Question: Which hydrated phase covers tetragonal ZrO2 (101) in a humid furnace?

I am modelling tetragonal ZrO2 (101) in a furnace at 600 K under 20000 Pa of water vapour. My list holds the clean surface and three hydrated phases. The water contents n and free energies g below are assumed values for a model surface, so my question is about the model and not about measured ZrO2. Each g is a free energy per area at the furnace temperature, relative to the clean surface and free water molecules at rest.

phase 0 (clean): n = 0, g = 0
phase 1: n = 2 nm⁻², g = −3.2 eV/nm²
phase 2: n = 4 nm⁻², g = −5.5 eV/nm²
phase 3: n = 6 nm⁻², g = −8.2 eV/nm²

The vapour is an ideal gas of molecules of mass 18 amu, with an assumed internal partition function z = 100 counted from the molecular ground state.

Setting phases 1 and 2 equal gives me a boundary at Δμ = −1.15 eV, which is a vapour pressure of 3.83 × 10⁴ Pa. My furnace is below that pressure, so I expected phase 1. A colleague says that phase 2 lies above the lower convex hull of g(n) and that my boundary does not exist. When do two phases coexist, and why does the hull decide? I would like two derivations that do not lean on each other.

Answer

Your colleague is right, and your model furnace is covered by phase 3. Two phases i and j with different water contents have equal standing at

Δμᵢⱼ = (gⱼ − gᵢ)/(nⱼ − nᵢ).

This is a phase boundary if no other listed phase lies below the straight line through the points (nᵢ, gᵢ) and (nⱼ, gⱼ). A phase above the lower convex hull of g(n) is not the equilibrium phase at any Δμ. Your line from phase 1 to phase 2 passes above phase 3, so it marks no boundary. The boundary that replaces it runs between phases 1 and 3, at Δμ₁₃ = −1.25 eV.

Route 1 counts the states of one terrace that trades water with a large reservoir. Route 2 seals the furnace, fixes the amount of water and minimises the free energy of a patchwork.

CONVENTIONS

n counts water molecules taken up per area. A molecule that has split into hydroxyls still counts as one.

E_w is the energy of a free water molecule at rest in its internal ground state. The free energy per area of phase i, measured from the clean surface, is gᵢ + nᵢE_w. The water chemical potential is μ, and Δμ = μ − E_w.

θ = k_B T is the thermal energy. The letters i, j and k label phases.

The lower convex hull is defined by averages. Give the phases weights yᵢ ≥ 0 with Σyᵢ = 1 and Σyᵢnᵢ = n. The hull h(n) is the smallest value of Σyᵢgᵢ that such weights can reach. Phase k lies above the hull if its excess δₖ = gₖ − h(nₖ) is positive.

In your list the slope from phase 0 to phase 1 is −1.60 eV, and the slope from phase 1 to phase 3 is −1.25 eV. The slopes increase, so phases 0, 1 and 3 are corners of a convex curve. At the water content of phase 2 that curve has the height −5.70 eV/nm². Phase 2 lies above it by δ₂ = 0.200 eV/nm².

THE VAPOUR

Your furnace is specified by its vapour pressure, so comparing it with the boundaries in Δμ needs the link between the two. With energies counted from E_w, one molecule in a volume V has the partition function VY, where

Y = z ∫ d³p exp(−p²/2mθ)/h³ = z (2πmθ/h²)^(3/2).

Here p is momentum, m is the molecular mass and h is Planck's constant. For M independent molecules the free energy is −θ ln[(VY)^M/M!]. For large M, Stirling's formula ln M! = M ln M − M turns this into

f(M) = Mθ [ln(M/VY) − 1].

Its derivative with respect to M is the chemical potential counted from E_w:

Δμ = f′(M) = θ ln(M/VY).

The pressure is P = −∂f/∂V = Mθ/V, so

Δμ = θ ln[P/(θY)] and P = θY exp(Δμ/θ).

Your furnace conditions give Δμ = −1.18 eV.

ROUTE 1: COUNTING THE STATES OF A TERRACE

Take a terrace of area a that is covered by one phase at a time. It exchanges water with a reservoir so large that μ stays fixed during the exchange.

Step 1. The weight of a phase. With the clean-surface factor divided out, phase i on the terrace has the partition function

Zᵢ = exp[−a(gᵢ + nᵢE_w)/θ].

It has taken r = anᵢ molecules from the reservoir. Let the reservoir start with N molecules and have the partition function Z_res(N). Since μ = −θ ∂ln Z_res/∂N, removing r molecules gives

Z_res(N − r) = Z_res(N) exp(rμ/θ).

The probability of phase i is proportional to Zᵢ Z_res(N − anᵢ). The common factor Z_res(N) cancels on normalising, and E_w combines with μ to give Δμ:

Pᵢ = exp(−aωᵢ/θ)/Ξ, with ωᵢ = gᵢ − nᵢΔμ and Ξ = Σⱼ exp(−aωⱼ/θ).

Step 2. Two phases. The exponents differ through

ωⱼ − ωᵢ = (gⱼ − gᵢ) − (nⱼ − nᵢ)Δμ = (nⱼ − nᵢ)(Δμᵢⱼ − Δμ).

The ratio of probabilities is therefore

Pⱼ/Pᵢ = exp[a(nⱼ − nᵢ)(Δμ − Δμᵢⱼ)/θ].

It equals 1 at Δμ = Δμᵢⱼ, which is the stated condition. If phase j is the wetter one, the exponent is positive above Δμᵢⱼ and negative below it. As a grows, the ratio tends to infinity on one side and to zero on the other, so the change becomes a sharp boundary between these two phases.

Step 3. The other phases. At Δμ = Δμᵢⱼ a further phase k has

Pₖ/Pᵢ = exp(−aHₖ/θ), with Hₖ = gₖ − gᵢ − Δμᵢⱼ(nₖ − nᵢ).

Hₖ is the height of the point (nₖ, gₖ) above the line through phases i and j. If Hₖ is negative for some k, that phase outweighs both i and j by a factor that grows without bound as a grows, and the crossing is no boundary. If Hₖ is positive for every other phase, i and j share the terrace equally in the limit of large a. The line then carries an edge of the lower hull.

For your crossing of phases 1 and 2, phase 3 has H₃ = −0.400 eV/nm². The negative sign removes the boundary you computed.

Step 4. Above the hull. Let phase k have the excess δₖ > 0, and let yᵢ be the weights that reach the hull at nₖ. Then gₖ = Σyᵢgᵢ + δₖ and nₖ = Σyᵢnᵢ. Subtracting nₖΔμ gives

ωₖ = Σyᵢωᵢ + δₖ

at every Δμ. Put this into Pₖ. Because Σyᵢ = 1, the factor 1/Ξ splits into the product of the factors (1/Ξ)^yᵢ, and

Pₖ = exp(−aδₖ/θ) Πᵢ Pᵢ^yᵢ ≤ exp(−aδₖ/θ).

The inequality holds because no probability exceeds 1. The bound does not contain Δμ. It tends to zero as a grows, so no humidity makes phase k the equilibrium phase of a large terrace.

Step 5. On a corner. Let phase k be a corner of the hull, with the slope s₋ of the edge on its left and the larger slope s₊ on its right. For s₋ < Δμ < s₊, the line of slope Δμ through (nₖ, gₖ) lies below every other listed point. That means gᵢ > gₖ + Δμ(nᵢ − nₖ), or ωᵢ > ωₖ, for each i ≠ k. Phase k then takes the whole probability as a grows. Its window of stability runs from one hull slope to the next. For the driest corner the window has no lower end, and for the wettest listed corner it has no upper end.

Your numbers, read this way. Phase 2 beats phase 1 for Δμ above Δμ₁₂ = −1.15 eV. It beats phase 3 for Δμ below Δμ₂₃ = −1.35 eV. The second value is lower than the first, so the two demands cannot be met together. In general the width of the window is

Δμ₂₃ − Δμ₁₂ = −δ₂ (n₃ − n₁)/[(n₂ − n₁)(n₃ − n₂)],

where δ₂ is measured from the line through phases 1 and 3. A positive δ₂ makes the width negative, and there is no window.

At your furnace's Δμ the values of ω are:

phase 0: 0
phase 1: −0.833 eV/nm²
phase 2: −0.766 eV/nm²
phase 3: −1.10 eV/nm²

Phase 1 does beat phase 2, as you found, but phase 3 is lower than both. With rising humidity the model surface goes from phase 0 to phase 1 at 6.35 Pa and from phase 1 to phase 3 at 5530 Pa. Your furnace is above the second pressure.

The lowest curve passes from phase 1 directly to phase 3, and where phases 1 and 2 cross, phase 3 already lies below both. The curves give ω against the vapour pressure at 600 K with z = 100; the clean surface, at ω = 0, lies above all of them in this range.

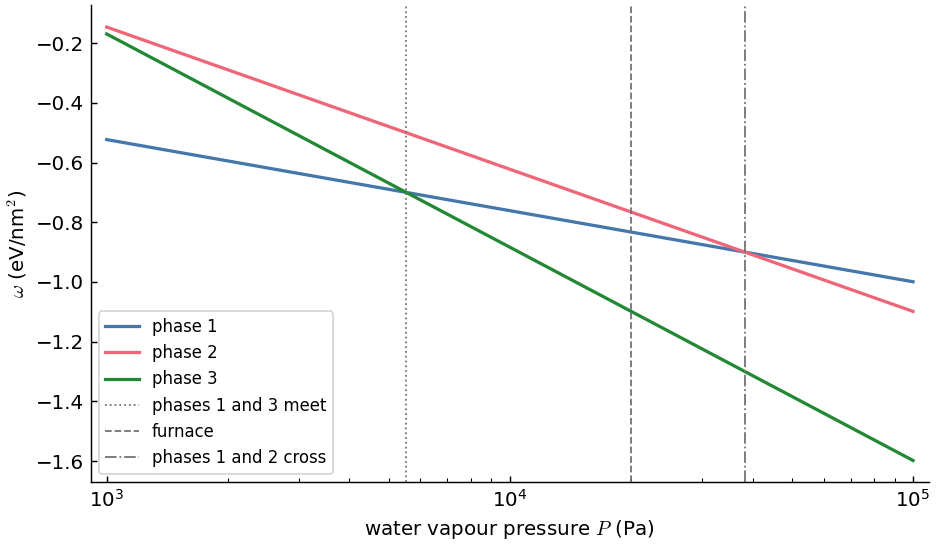

The mean water content cannot identify phase 2. Differentiating ln Ξ gives θ ∂ln Ξ/∂μ = a⟨n⟩. For a terrace of 10 nm² held at Δμ₁₃, this yields ⟨n⟩ = 4 nm⁻², the water content of phase 2. The probability of phase 2 at that point is 7.9 × 10⁻¹⁸. The average comes from phases 1 and 3 with equal weight.

ROUTE 2: SEALING THE FURNACE

Now close the furnace. Temperature, vapour volume V, surface area A and total number of water molecules N are fixed. No reservoir sets μ, and the vapour pressure is an unknown to be found. The surface may divide into patches, with an area fraction xᵢ in phase i and Σxᵢ = 1.

Step 1. The free energy. The vapour holds the molecules that the surface does not:

M = N − A Σxᵢnᵢ.

Adding surface and vapour, and leaving out the constant belonging to the clean surface, gives

F = N E_w + A Σxᵢgᵢ + f(M).

The terms in E_w have combined into N E_w, which is constant. Equilibrium is the minimum of F over the area fractions.

Step 2. Two phases. Let phase j cover the fraction x and phase i the rest. Then

M = N − A[nᵢ + x(nⱼ − nᵢ)],

and differentiation gives

dF/dx = A(gⱼ − gᵢ) − A(nⱼ − nᵢ) f′(M),
d²F/dx² = A²(nⱼ − nᵢ)² f″(M).

For the ideal vapour f″(M) = θ/M, which is positive, so a stationary point is a minimum. Setting the first derivative to zero gives

f′(M) = (gⱼ − gᵢ)/(nⱼ − nᵢ).

The left side is the vapour's Δμ. The coexistence condition has appeared as a balance of two costs: changing a patch from i to j changes the surface free energy by as much as the vapour gains or loses with the molecules exchanged.

Step 3. Coexistence over a range of N. The condition fixes the number of vapour molecules at

M* = VY exp(Δμᵢⱼ/θ),

whatever the value of x. The conservation of water then gives the area fraction

x = (N − M* − Anᵢ)/[A(nⱼ − nᵢ)].

With j as the wetter phase, x lies between 0 and 1 when N lies between M* + Anᵢ and M* + Anⱼ. Within this range added water enlarges the patches of phase j and leaves the pressure unchanged.

Step 4. Does a further phase enter? Start from this two-phase minimum and convert a small area fraction t from phase i to phase k. To first order in t,

dF/dt = A[(gₖ − gᵢ) − (nₖ − nᵢ)Δμᵢⱼ].

The bracket is the height of phase k above the line through i and j. Taking the area from phase j gives the same result, because i and j lie on that line. If the bracket is negative, F falls as phase k enters, and the two-phase state is not the equilibrium.

If the bracket is nonnegative for every k, no small change of the area fractions lowers F to first order. F is a linear function of the fractions plus the convex function f of another linear function, so it is convex. For a convex function on the set xᵢ ≥ 0, Σxᵢ = 1, this first-order condition ensures a global minimum. The coexistence of i and j is then the equilibrium among all patchworks of the listed phases.

Step 5. Above the hull. Suppose that a state contains phase k on an area fraction xₖ > 0, and that k lies above the hull by δₖ. Replace this area by patches of other phases in the proportions yᵢ that reach the hull at nₖ. The replacement holds the same amount of water, so M and f(M) do not change. The surface term changes F by

ΔF = A xₖ(Σyᵢgᵢ − gₖ) = −A xₖ δₖ < 0.

Every state that contains phase k can thus be improved, whatever N is. Phase k is absent from the equilibrium at every total amount of water.

For phase 2 the replacement uses phase 1 on a share 0.500 of its area and phase 3 on the remainder. The free energy falls by 0.200 eV for each nm² replaced.

A sealed example. Let A = 100 m², V = 0.001 m³ and N = 1.0 × 10²¹. At the boundary of phases 1 and 3 the vapour holds M* = 6.68 × 10²⁰ molecules, at a pressure of 5530 Pa. Phase 3 covers the fraction x = 0.331 and phase 1 covers the rest. Coexistence lasts from N = 8.68 × 10²⁰ to N = 1.27 × 10²¹. The clean surface lies 0.700 eV/nm² above the line through phases 1 and 3, and phase 2 lies 0.200 eV/nm² above it. Both heights are positive, so by Step 4 neither phase enters.

WHAT EACH ROUTE ASSUMES

Both routes assume the following.

1. The list of phases is complete for the question asked. A new phase below the present hull would change the boundaries.

2. Water is the one species exchanged, and the oxide beneath keeps its composition.

3. Each gᵢ is a free energy at the furnace temperature and does not depend on the vapour pressure. If it is built from energies alone, the thermal part of the surface phases has been set to zero as a further assumption. At another temperature the same formula needs the values of g for that temperature.

4. The two phases compared differ in n. If nᵢ = nⱼ, the difference ωⱼ − ωᵢ equals gⱼ − gᵢ at every Δμ, so the phase with lower g wins and there is no crossing.

5. The conversion to pressure uses the ideal vapour with your assumed z. The formula for Δμᵢⱼ itself does not contain z.

Route 1 assumes in addition:

1. The reservoir is so large that μ does not change when the terrace takes up water.

2. The terrace is in one phase at a time. Mixed terraces are not counted, and no free energy of a border between phases is needed.

3. The sharp boundary and the vanishing of phases above the hull belong to the limit of large a. At finite a the probability of such a phase is bounded by exp(−aδₖ/θ).

Route 2 assumes in addition:

1. Temperature, volume and total water are fixed, and the system reaches the minimum of F. The vapour pressure may change on the way.

2. The surface can divide into patches, and their borders contribute nothing to F. Suppose that a border has a fixed free energy per length and that the total border length grows as √A. Its contribution per area then falls as 1/√A, so the omission belongs to the limit of large A.

3. The vapour free energy is convex, f″(M) > 0. Steps 2 and 4 use this to turn a stationary state into a minimum. The ideal vapour satisfies it through f″(M) = θ/M.

4. Area fractions and molecule numbers are treated as continuous, and fluctuations about the minimum are left out.

Route 1 thus holds μ fixed and needs no patches, while Route 2 needs patches and lets μ adjust. They arrive at the same Δμᵢⱼ and the same hull criterion.